Student: The dissipative Landau–Zener formula compresses a whole phonon bath into one number. I don't see which step needs zero temperature.

Lecturer: Fix the model first:

H = (vt/2)σz + (Δ/2)σx + ½(cos θ σz + sin θ σx)X + Σ εⱼbⱼ†bⱼ,
X = Σ gⱼ(bⱼ + bⱼ†).

The σ are Pauli matrices, Δ is the bare tunnel splitting, bⱼ annihilates a phonon of energy εⱼ = ħωⱼ > 0, and the gⱼ are real. The sweep, with v > 0, runs from t = −∞ to +∞. The spin starts in ↑ (σz = +1), and the survival probability P is the probability of ending in ↑. Take finitely many modes with rationally independent energies, and pass to a dense spectrum after the sweep.

For spin ↑ or ↓ the bath Hamiltonian is H± = Σ εⱼbⱼ†bⱼ ± ½X cos θ, and the spin is flipped by V = ½(Δ + X sin θ). Call the eigenstates of H₊ |a⟩ or |r⟩, with energies Eₐ or Eᵣ, and those of H₋ |k⟩, with energies Fₖ. A ladder of rising levels crosses a ladder of falling ones.

Completing the square shows that |a⟩ describes displaced oscillators with phonon numbers mⱼ. In it X has mean −cos θ Σ gⱼ²/εⱼ and variance Σ gⱼ²(2mⱼ + 1), so

4⟨a|V²|a⟩ = W² + 2 sin²θ Σ gⱼ²mⱼ,
W² = (Δ − ½ sin 2θ Σ gⱼ²/εⱼ)² + sin²θ Σ gⱼ².   (1)

Student: And now you multiply Landau–Zener factors, although the crossings may overlap?

Lecturer: The Brundobler–Elser theorem permits it. With diabatic energies linear in t, constant couplings and no coupling between parallel levels, the probability of remaining in a nondegenerate level of extremal slope is the product of the factors of its crossings. Every ↑ level qualifies. Each crossing supplies exp[−2π|⟨k|V|a⟩|²/(ħv)], and completeness sums the exponents. Writing Aᵣₐ for the amplitude from ↑, a to ↑, r,

|Aₐₐ|² = exp[−2π⟨a|V²|a⟩/(ħv)].   (2)

Student: That holds for excited levels too. You still haven't used the ground state.

Lecturer: It enters now. P counts every final ↑ level, including those reached by flipping down and back. In the interaction picture, a flip down at time t carries the phase [(Fₖ − Eₐ)t − vt²/2]/ħ, and a flip back at t′ carries [(Eᵣ − Fₖ)t′ + vt′²/2]/ħ. With t = s − τ/2 and t′ = s + τ/2, their sum is

[s(vτ + Eᵣ − Eₐ) + τ(½Eₐ + ½Eᵣ − Fₖ)]/ħ.   (3)

Integration over s gives 2πħ δ(vτ + Eᵣ − Eₐ). Since τ ≥ 0, a return requires Eᵣ ≤ Eₐ.

Student: For two flips. The drive supplies energy, so with more flips the bath might end higher.

Lecturer: Take any even number of flips and shift all their times by s. The terms in s² cancel in pairs and the intermediate energies drop out of the term in s. The same delta function appears, with τ now the total time spent in ↓. So a return to a higher level is forbidden at every order. The ground state has no level below it, and for it (2) is the whole survival probability:

P(0) = exp(−w),   w = πW²/(2ħv).   (4)

At θ = 0 we have W² = Δ², so diagonal coupling leaves P(0) unchanged.

Student: Then drop the assumption.

Lecturer: Start in ↑ with the Gibbs state of H₊ at temperature T. Each mⱼ is geometrically distributed, with mean nⱼ = 1/[exp(εⱼ/(kB T)) − 1]. By (1), each phonon multiplies (2) by exp(−2γⱼ), where γⱼ = πgⱼ² sin²θ/(2ħv). Summing the geometric series gives

P(T) = P(0) Π 1/[1 + nⱼ(1 − exp(−2γⱼ))] + R,   (5)

where R is the thermal average of Σ|Aᵣₐ|² over levels r below a. A return takes two flips, so R begins at fourth order in V. To second order in V the first correction is

P(T) − P(0) = −κ,   κ = 2Σ γⱼnⱼ = [π sin²θ/(ħv)] Σ gⱼ²nⱼ.   (6)

The premise of this expansion is a fast sweep, w ≪ 1 and κ ≪ 1.

Student: I could have guessed that. Replace gⱼ² by gⱼ²(2nⱼ + 1) in the last term of W² and keep the exponential.

Lecturer: Your guess is P(0)exp(−κ). Each denominator in (5) is at most exp(2γⱼnⱼ), and R ≥ 0, so the guess is a lower bound on P(T) at any sweep rate. For a dense spectrum, where each γⱼ tends to zero, the product tends to exp(−κ). What you miss is then R.

Student: Show me that R isn't zero. At θ = 0, κ vanishes, and I expect diagonal coupling still to do nothing.

Lecturer: Use the delta function to integrate over τ, and sum over k with the phase (3). The two-flip amplitude for a lower level is

Aᵣₐ = −[2π/(ħv)] exp[iτ(Eₐ + Eᵣ)/(2ħ)] ⟨r|V exp(−iH₋τ/ħ) V|a⟩,

with τ = (Eₐ − Eᵣ)/v. To first order in the couplings, r has one phonon fewer than a, say in mode j, so τ = εⱼ/v. Put φⱼ = εⱼ²/(2ħv).

The phonon can be absorbed through X sin θ at the first or the second flip, with phase factors exp(±iφⱼ). It can also be absorbed between the flips, because H₋ = H₊ − X cos θ, and integrating over that moment gives the factor 2ħ sin φⱼ/εⱼ. Together these yield

Aᵣₐ = −[πΔgⱼ√mⱼ/(ħv)] [sin θ cos φⱼ + i(Δ/εⱼ) cos θ sin φⱼ].   (7)

Square this, average over mⱼ and sum over modes. Take a smooth, dense spectrum whose width, like kB T, is much larger than √(ħv), and whose density Σ gⱼ² δ(ε − εⱼ) vanishes at least as fast as ε³ at low energy. The sums are then dominated by εⱼ ≫ √(ħv), where cos²φⱼ and sin²φⱼ average to ½. The part of R with two flips and of second order in the couplings is

R₁ = λκ + 2λ² cos²θ Σ nⱼgⱼ²/εⱼ²,   λ = πΔ²/(2ħv).   (8)

The second term is positive at θ = 0. A warm bath with diagonal coupling therefore raises the survival probability.

Student: How large is any of this for a Ho spin in LiYF₄?

Lecturer: Model the ion as two states with moments ±μ along the field B, so that v = 2μ dB/dt. The parameters are assumed, and the results belong to this model. Assume μ = 7 Bohr magnetons, Δ = 5.0 × 10⁻⁹ eV and θ = 0.25π. For the phonons assume

Σ gⱼ² δ(ε − εⱼ) = 4Sε³/Λ⁴ for 0 < ε < Λ,

with no modes above an assumed cutoff Λ = 1 meV and an assumed strength √S = 2.0 × 10⁻⁹ eV. Then Σ gⱼ² = S and Σ gⱼ²/εⱼ = 4S/(3Λ).

At dB/dt = 1000 T/s we get v = 0.810 eV/s and √(ħv) = 2.31 × 10⁻⁸ eV. Hence λ = 0.0736, w = 0.0795 and P(0) = 0.924. Equation (6) becomes

κ = [4πS sin²θ/(ħv)] (kB T/Λ)⁴ ∫ x³ dx/(eˣ − 1),   (9)

with x running from 0 to Λ/(kB T). For kB T ≪ Λ the integral tends to π⁴/15, and κ grows as T⁴. Equations (8) and (9) give:

T = 0.1 K:   κ = 1.69 × 10⁻⁹,   R₁ = 1.24 × 10⁻¹⁰
T = 1 K:   κ = 1.68 × 10⁻⁵,   R₁ = 1.24 × 10⁻⁶
T = 4 K:   κ = 0.00160,   R₁ = 1.18 × 10⁻⁴

In each case w and κ are below one tenth, kB T and Λ exceed √(ħv) more than a hundredfold, and R₁ is less than a tenth of κ.

Temperature runs along the horizontal axis of the plot, which shows κ and R₁ on logarithmic scales at dB/dt = 1000 T/s and θ = 0.25π. At low temperature κ follows the T⁴ law, but the cutoff bends it below that line well before T reaches Λ/kB = 11.6 K, and it stays under w over the whole range. The return term R₁ runs parallel to κ, because at this angle the first term of (8) dominates, so returns undo only the fraction λ = 0.0736 of the thermal loss.

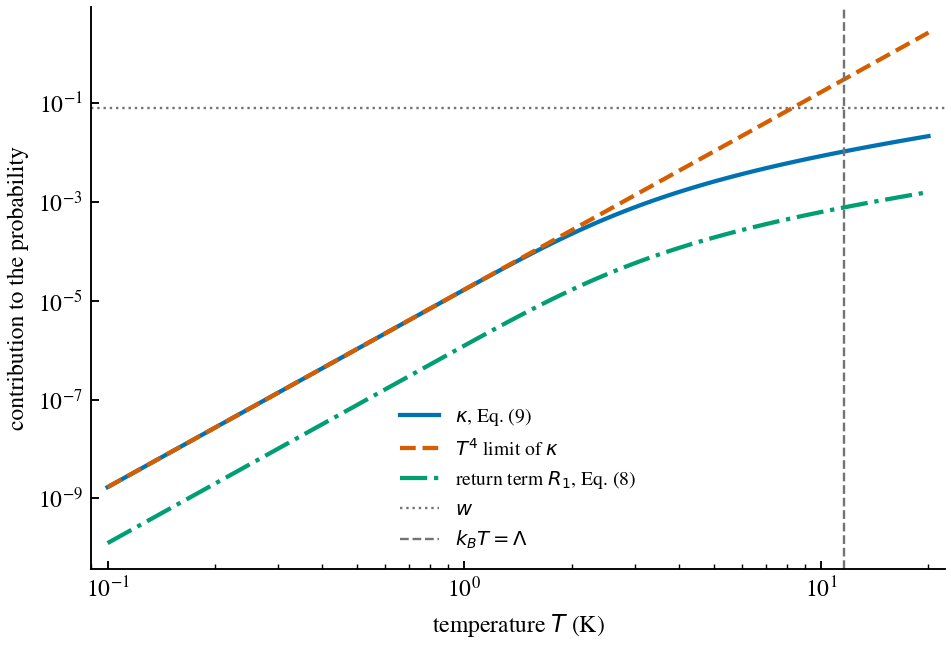

Student: Since κ falls as 1/v, I can remove the thermal correction by sweeping faster.

Lecturer: The zero-temperature flip probability, which is w to second order in V, falls at the same rate. Their ratio,

κ/w = 2 sin²θ Σ gⱼ²nⱼ/W²,

is independent of v. In this model the first correction increases the flip probability by the fraction 2.12 × 10⁻⁸ at 0.1 K, and by 2.0 percent at 4 K. With purely diagonal coupling of the same strength κ is zero, and (8) gives a rise in survival of 2.9 × 10⁻¹⁴ at 4 K.